Two silicon crystals each carry an oxide film whose thickness has been left off the label. Panel (a) shows, for each wave number, how strongly thermal sound waves strain the silicon at the interface, as a mean square relative to the same wave deep inside the crystal. The curves are calculated for longitudinal waves travelling straight towards the surface, with rounded material values and nothing touching the oxide's outer face. The candidate must find both thicknesses.

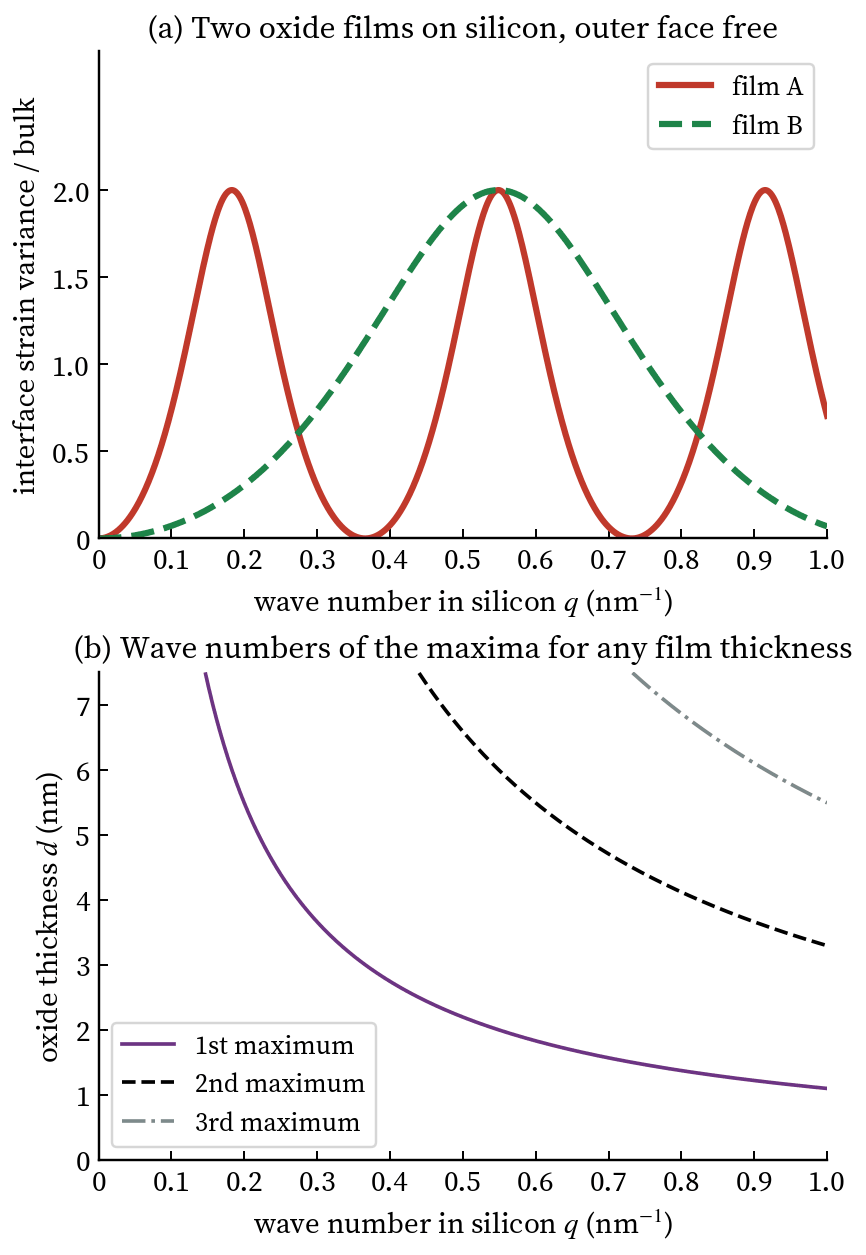

**Examiner:** Start with film B.

**Student:** The green curve climbs from zero to a single peak. I take that wave number down to panel (b) and go up to the purple curve, for the first maximum. The thickness is about 2 nm.

**Examiner:** And film A?

**Student:** Red has a peak at the same wave number, equally high. So A is also 2 nm thick.

**Examiner:** Follow the red curve from the origin to that shared peak. What do you pass?

**Student:** Another peak, then a drop to zero. So the shared peak is red's second, and I need the black dashed curve. At the same wave number it lies three times as high: A is three times as thick as B.

**Examiner:** Can you test that without using the shared peak?

**Student:** With red's first peak, on the far left. There the purple curve applies, and it gives the same thickness as the dashed curve did.

**Examiner:** Why should one wave number suit two thicknesses?

**Student:** Nothing pushes on the outer face, so the strain of these waves is zero there. A quarter of a wavelength further in, it is greatest. Film B is exactly that thick, so the wavelength in the oxide is $4 \times 2 = 8$ nm. Film A holds three quarters of the same wave, which again puts the greatest strain at the interface.

**Examiner:** And the red zero between the first two peaks?

**Student:** There the film holds half a wavelength. The interface then has no strain, just like the outer face.

**Examiner:** Does the height of the peaks tell you anything about thickness?

**Student:** No, both films reach 2. Incoming and reflected waves form a standing wave in the silicon. Its squared strain varies as $\sin^2$, which averages one half over depth, so the greatest value is twice the average, whatever the film.

**Examiner:** Last question. A third film also peaks at the shared wave number, but has two peaks before it. How thick is it?

**Student:** Five quarters of 8 nm, so 10 nm. The grey curve would give it, but at that wave number it has already left the top of panel (b).

**Examiner:** So what fixes the thickness?

**Student:** The position of a peak together with its number, counted from zero.